\section*{Appendix: The NFZ relation and the family reflections of OD structures}

\subsection*{Premises}

A layer is an arrangement of atoms of finite thickness whose translations form a two-dimensional lattice. An order--disorder (OD) structure is here a stack of congruent, parallel layers $L_j$ with lattices $\Lambda_j$, numbered by the heights of their middle planes. Congruence means equivalence under an isometry, proper or improper. Each pair of adjacent layers is prescribed up to congruence (the vicinity condition), and all stacks that obey the same prescription form a family.

An isometry that carries a layer onto a parallel one either keeps the direction of the stacking normal (a $\tau$ operation) or reverses it (a $\rho$ operation). It is a $\lambda$ operation if it maps the layer onto itself. A layer without $\lambda$-$\rho$ operations is polar. The $\lambda$-$\tau$ operations of $L_j$, translations included, form a group $G_j$ and preserve all heights.

Take a reference pair with $L_1$ above $L_0$, and assume that the common translations $T=\Lambda_0\cap\Lambda_1$ form a two-dimensional lattice. The $\tau$ operations valid for the pair form the group $H=G_0\cap G_1$. Define the finite indices
\begin{equation}
N=[G_0:T],\qquad F=[H:T],\qquad\text{so that}\qquad [G_0:H]=\frac{N}{F},
\label{eq:NF}
\end{equation}
since indices multiply along the chain $T\subseteq H\subseteq G_0$. We seek the number $Z$ of positions $L'$ above $L_0$ for which some isometry $g$ maps the pair $\{L_0,L_1\}$ onto $\{L_0,L'\}$.

\subsection*{Counting the positions}

There are two ways of matching the layers. In the first, $gL_0=L_0$ and $gL_1=L'$. The upper layer stays above, so $g$ is a $\tau$ operation and belongs to $G_0$. Conversely, every element of $G_0$ yields an admissible position. Two elements $g,g'$ yield the same position precisely when $g^{-1}g'$ leaves $L_1$ invariant, that is, when $g^{-1}g'\in H$. The positions therefore correspond one to one to the left cosets of $H$ in $G_0$ and form an orbit of $N/F$ members.

In the second way, $gL_1=L_0$ and $gL_0=L'$. The order of the layers is reversed, so $g$ is a $\rho$ operation. If no $\rho$ operation carries $L_1$ onto $L_0$, this case adds nothing. Otherwise fix one such operation $r$. Then $gr^{-1}$ is a $\tau$ operation that leaves $L_0$ invariant, so the admissible $g$ make up the coset $G_0r$, and the positions form the orbit of $rL_0$ under $G_0$. Because $G_0=rG_1r^{-1}$, the stabiliser of $rL_0$ in $G_0$ is
\begin{equation}
G_0\cap rG_0r^{-1}=r(G_1\cap G_0)r^{-1}=rHr^{-1}.
\end{equation}
The second orbit thus has $[G_0:rHr^{-1}]=[G_1:H]$ members. In $[G_j:T]=[G_j:\Lambda_j][\Lambda_j:T]$ the first factor is the same for both layers because their groups are conjugate. The second factor, a ratio of cell areas, is the same because their lattices are congruent. Hence $[G_1:T]=N$, and the second orbit also has $N/F$ members.

Two orbits of one group are identical or disjoint. If they are identical, $rL_0=gL_1$ for some $g\in G_0$, and $w=g^{-1}r$ interchanges $L_0$ and $L_1$. Conversely, if an interchanging operation $w$ exists, $g=rw^{-1}$ lies in $G_0$ and satisfies $gL_1=rL_0$, so the orbits are identical. This gives the NFZ relation:
\begin{equation}
Z=\begin{cases}
N/F, & \text{no $\rho$ operation carries $L_1$ onto $L_0$},\\
N/F, & \text{a $\rho$ operation interchanges $L_0$ and $L_1$},\\
2N/F, & \text{$\rho$ operations carry $L_1$ onto $L_0$, but none interchanges them}.
\end{cases}
\label{eq:NFZ}
\end{equation}

Polar layers related by a $\tau$ operation $u$, with $uL_0=L_1$, fall under the first line, since otherwise $ru$ would be a $\lambda$-$\rho$ operation of $L_0$. The third line is realised by a layer whose group is generated by its lattice $\Lambda_0$ and a mirror plane parallel to the layer. Let $L_1=L_0+\mathbf e+\boldsymbol\delta$, with $\mathbf e$ normal and $\boldsymbol\delta$ parallel to the layer. Then $N=F=1$, the second orbit consists of $L_0+\mathbf e-\boldsymbol\delta$, and $Z=2$ unless $2\boldsymbol\delta\in\Lambda_0$.

\subsection*{Family reflections}

Three further premises are now made. First, one reference pair is prescribed for all boundaries, and its $Z$ positions are translates $L_0+\mathbf t_i$, $i=1,\dots,Z$. All layers then share one lattice $\Lambda$, and each step of the stack is one of the $\mathbf t_i$. Second, the group $\Lambda'$ generated by $\Lambda$ and the differences $\mathbf t_i-\mathbf t_1$, which lie in the layer plane, is a lattice with finite index $\nu=[\Lambda':\Lambda]$. Third, scattering is kinematic, and the scattering density $D$ is the sum of identical layer densities. For $M$ layers, with the first held fixed,
\begin{equation}
D(\mathbf x)=\sum_{j=0}^{M-1}D_0(\mathbf x-\mathbf R_j),\qquad
\mathbf R_j=j\mathbf t_1+\mathbf u_j,\qquad \mathbf u_j\in\Lambda',
\label{eq:stack}
\end{equation}
where the $\mathbf u_j$ carry all the information on the stacking sequence.

We take Fourier transforms with the kernel $\exp(2\pi i\,\mathbf q\cdot\mathbf x)$, so that $|\mathbf q|=1/d$ for a spacing $d$. Periodicity under $\Lambda$ confines the transform to rods normal to the layers, on which $\mathbf q\cdot\mathbf v$ is an integer for all $\mathbf v\in\Lambda$. With $\Phi(\mathbf q)$ the transform of one cell of $L_0$, the amplitude per layer cell on these rods is
\begin{equation}
A(\mathbf q)=\Phi(\mathbf q)\sum_{j=0}^{M-1}e^{2\pi ij\xi}\,e^{2\pi i\,\mathbf q\cdot\mathbf u_j},\qquad \xi=\mathbf q\cdot\mathbf t_1 .
\label{eq:A}
\end{equation}

Call a rod a family rod if $\mathbf q\cdot\mathbf v$ is an integer for all $\mathbf v\in\Lambda'$. There the last factor in Eq.~\eqref{eq:A} equals 1, so $A$ is the same in modulus and phase for every sequence. Summing the geometric series gives
\begin{equation}
\frac{|A|^2}{M}=|\Phi|^2\,\frac{\sin^2\pi M\xi}{M\sin^2\pi\xi}
\;\longrightarrow\;|\Phi|^2\sum_{n=-\infty}^{\infty}\delta(\xi-n)\qquad(M\to\infty),
\label{eq:sharp}
\end{equation}
because the quotient is the Fej\'er kernel, which has unit area per period and concentrates at the integers. These sharp peaks are the family reflections. On any other rod some $\mathbf q\cdot(\mathbf t_i-\mathbf t_1)$ is not an integer. Changing the last step from $\mathbf t_1$ to $\mathbf t_i$ then changes $A$ wherever $\Phi\neq0$, so that the amplitude depends on the sequence.

The superposition structure is defined by averaging over representatives $\mathbf v_1,\dots,\mathbf v_\nu$ of the cosets of $\Lambda$ in $\Lambda'$, which occupies all admissible positions of each layer with equal weight:
\begin{equation}
\hat D(\mathbf x)=\frac1\nu\sum_{\mu=1}^{\nu}D(\mathbf x-\mathbf v_\mu)
=\sum_{j=0}^{M-1}\hat D_0(\mathbf x-j\mathbf t_1).
\label{eq:super}
\end{equation}
Here $\hat D_0$ is the same average of $D_0$. It is periodic under $\Lambda'$, which removes the $\mathbf u_j$ of Eq.~\eqref{eq:stack}. Thus $\hat D$ is common to the family, and for an infinite stack it is periodic under the three-dimensional lattice $\hat\Lambda$ generated by $\Lambda'$ and $\mathbf t_1$. By the shift theorem its amplitude is
\begin{equation}
\hat A=\chi A,\qquad \chi(\mathbf q)=\frac1\nu\sum_{\mu=1}^{\nu}e^{2\pi i\,\mathbf q\cdot\mathbf v_\mu}.
\end{equation}
On a family rod $\chi=1$. On any other rod there is a $\mathbf v\in\Lambda'$ with $e^{2\pi i\,\mathbf q\cdot\mathbf v}\neq1$. Multiplying $\chi$ by this number merely permutes its terms, so $\chi=0$. The family reflections are therefore the reflections of the superposition structure, with the same amplitudes, and they lie on the reciprocal lattice of $\hat\Lambda$.

\subsection*{Illustration: a model of wollastonite 1A and 2M}

The layer symmetry, stacking vector and dimensions below are assumed, and the results are those of the model. Coordinates $(x,y,z)$ refer to $\mathbf a_0,\mathbf b,\mathbf c$, with $\mathbf b$ perpendicular to the other two and an angle $\beta$ between $\mathbf a_0$ and $\mathbf c$. We assume $a_0=0.77$~nm, $b=0.73$~nm, $c=0.71$~nm and $\beta=95^\circ$. The lattice $\Lambda$ is spanned by $\mathbf b$ and $\mathbf c$. The layer group $P2_1/m$ is generated by $\Lambda$, the mirror $m:(x,\tfrac12-y,z)$ and the inversion $(-x,-y,-z)$. The reference pair has $L_1=L_0+\mathbf t_+$, where
\begin{equation}
\mathbf t_\pm=\mathbf a_0\pm\tfrac14\mathbf b .
\end{equation}

Modulo $T=\Lambda$, the $\lambda$-$\tau$ operations are the identity and $m$, so $N=2$. The mirror sends $L_1$ to $L_0+\mathbf t_-$, which differs from $L_1$ because $\mathbf b/2\notin\Lambda$; hence $F=1$. The inversion $\mathbf x\mapsto\mathbf t_+-\mathbf x$ interchanges $L_0$ and $L_1$, and the second line of Eq.~\eqref{eq:NFZ} gives $Z=2$.

A stack is thus a sequence of signs $s_j=\pm1$. Constant signs give the polytype 1A in two mirror-related orientations, 1A$_+$ and 1A$_-$. The cell $\mathbf t_-,\mathbf b,\mathbf c$ has $a=(a_0^2+b^2/16)^{1/2}=0.791$~nm and $\gamma=\arccos(-b/4a)=103.3^\circ$. Alternating signs give 2M, with the monoclinic cell $2\mathbf a_0,\mathbf b,\mathbf c$ and $2a_0=1.54$~nm.

The lattice $\Lambda'$ is spanned by $\mathbf b/2$ and $\mathbf c$, so $\nu=2$, and $\hat\Lambda$ has the $C$-centred cell $2\mathbf a_0,\mathbf b/2,\mathbf c$. Index all stacks on the 2M cell: $h=2\mathbf q\cdot\mathbf a_0$ is continuous, while $k=\mathbf q\cdot\mathbf b$ and $l=\mathbf q\cdot\mathbf c$ are integers. Then $\mathbf q\cdot\mathbf t_\pm=h/2\pm k/4$, and the family reflections satisfy
\begin{equation}
k\ \text{even},\qquad h+k/2\ \text{an even integer}.
\label{eq:family}
\end{equation}

For odd $k$, a step of sign $s$ multiplies the phase factor by $s\,e^{i\theta}$, where $\theta=\pi h+\pi k/2$. The polytypes 1A$_\pm$ therefore reflect at $h=2n\mp k/2$, with $n$ an integer. For 2M, with $M$ even and $s_1=+1$,
\begin{equation}
A=\Phi\,(1+e^{i\theta})\sum_{n=0}^{M/2-1}e^{2\pi inh},
\end{equation}
which peaks at integer $h$, where $|1+e^{i\theta}|^2=2$. The table lists $W=|A|^2/(M|\Phi|)^2$ for $M$ a multiple of 4 and $l=0$, with $d^{-2}=h^2/(2a_0\sin\beta)^2+k^2/b^2$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$h$ & $k$ & $d$ (nm) & $W$(1A$_+$) & $W$(1A$_-$) & $W$(2M)\\
\hline
$0$ & 2 & 0.365 & 0 & 0 & 0\\
$1$ & 2 & 0.355 & 1 & 1 & 1\\
$-1/2$ & 1 & 0.710 & 1 & 0 & 0\\
$0$ & 1 & 0.730 & 0 & 0 & $1/2$\\
$1/2$ & 1 & 0.710 & 0 & 1 & 0\\
$1$ & 1 & 0.659 & 0 & 0 & $1/2$\\
\hline
\end{tabular}
\end{center}

For a disordered stack, let both values of $s_1$ be equally probable, and let each later sign reverse its predecessor independently with probability $p$, $0<p<1$. The products $s_js_{j+1}$ are then independent, with mean $\eta=1-2p$. A product of $2n$ consecutive signs splits into $n$ such factors and has mean $\eta^n$. A product of an odd number has mean zero, because reversing all signs preserves the probabilities. In $\langle|A|^2\rangle$ there are $M-2|n|$ pairs of layers at separation $2n$, and $e^{2i\theta}=-e^{2\pi ih}$ for odd $k$. On these rods, therefore,
\begin{equation}
S(h)=\lim_{M\to\infty}\frac{\langle|A|^2\rangle}{M|\Phi|^2}
=\sum_{n=-\infty}^{\infty}(-\eta)^{|n|}e^{2\pi inh}
=\frac{1-\eta^2}{1+2\eta\cos2\pi h+\eta^2}.
\label{eq:diffuse}
\end{equation}
The maxima lie at the half-integer positions of 1A for $\eta>0$ and at the integer positions of 2M for $\eta<0$. Write the denominator as $(1-\eta)^2+4\eta\cos^2\pi h$. For $\eta>0$ and $1-\eta\le2\sqrt\eta$, the height and the full width at half maximum follow as
\begin{equation}
S_{\max}=\frac{1+\eta}{1-\eta},\qquad
\Delta h=\frac2\pi\arcsin\frac{1-\eta}{2\sqrt\eta}.
\end{equation}
An assumed $p=0.1$ gives $S_{\max}=9$ and $\Delta h=0.0713$, or $\Delta q=\Delta h/(2a_0\sin\beta)=0.0465$~nm$^{-1}$, for the maxima on the rods with odd $k$. In the same stack the family reflection $h=1$, $k=2$, $l=0$ at $d=0.355$~nm obeys Eq.~\eqref{eq:sharp}: it remains sharp and has $W=1$, as in 1A and 2M.

The plot below shows $S(h)$ of Eq.~\eqref{eq:diffuse} over one period of a rod with odd $k$, for five reversal probabilities from $p=0.1$ to $p=0.9$. As $p$ grows, the maximum at the 1A position $h=1/2$ falls and broadens until the random stack, $p=1/2$, scatters uniformly with $S=1$. Beyond that value a maximum rises and narrows at the 2M position $h=0$, since replacing $p$ by $1-p$ shifts the curve by half a period.

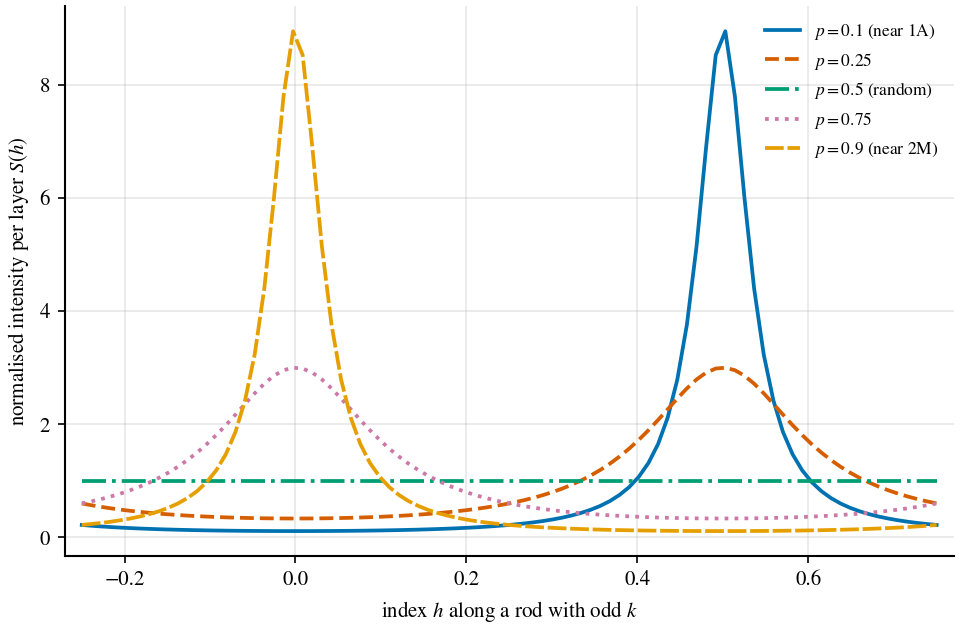

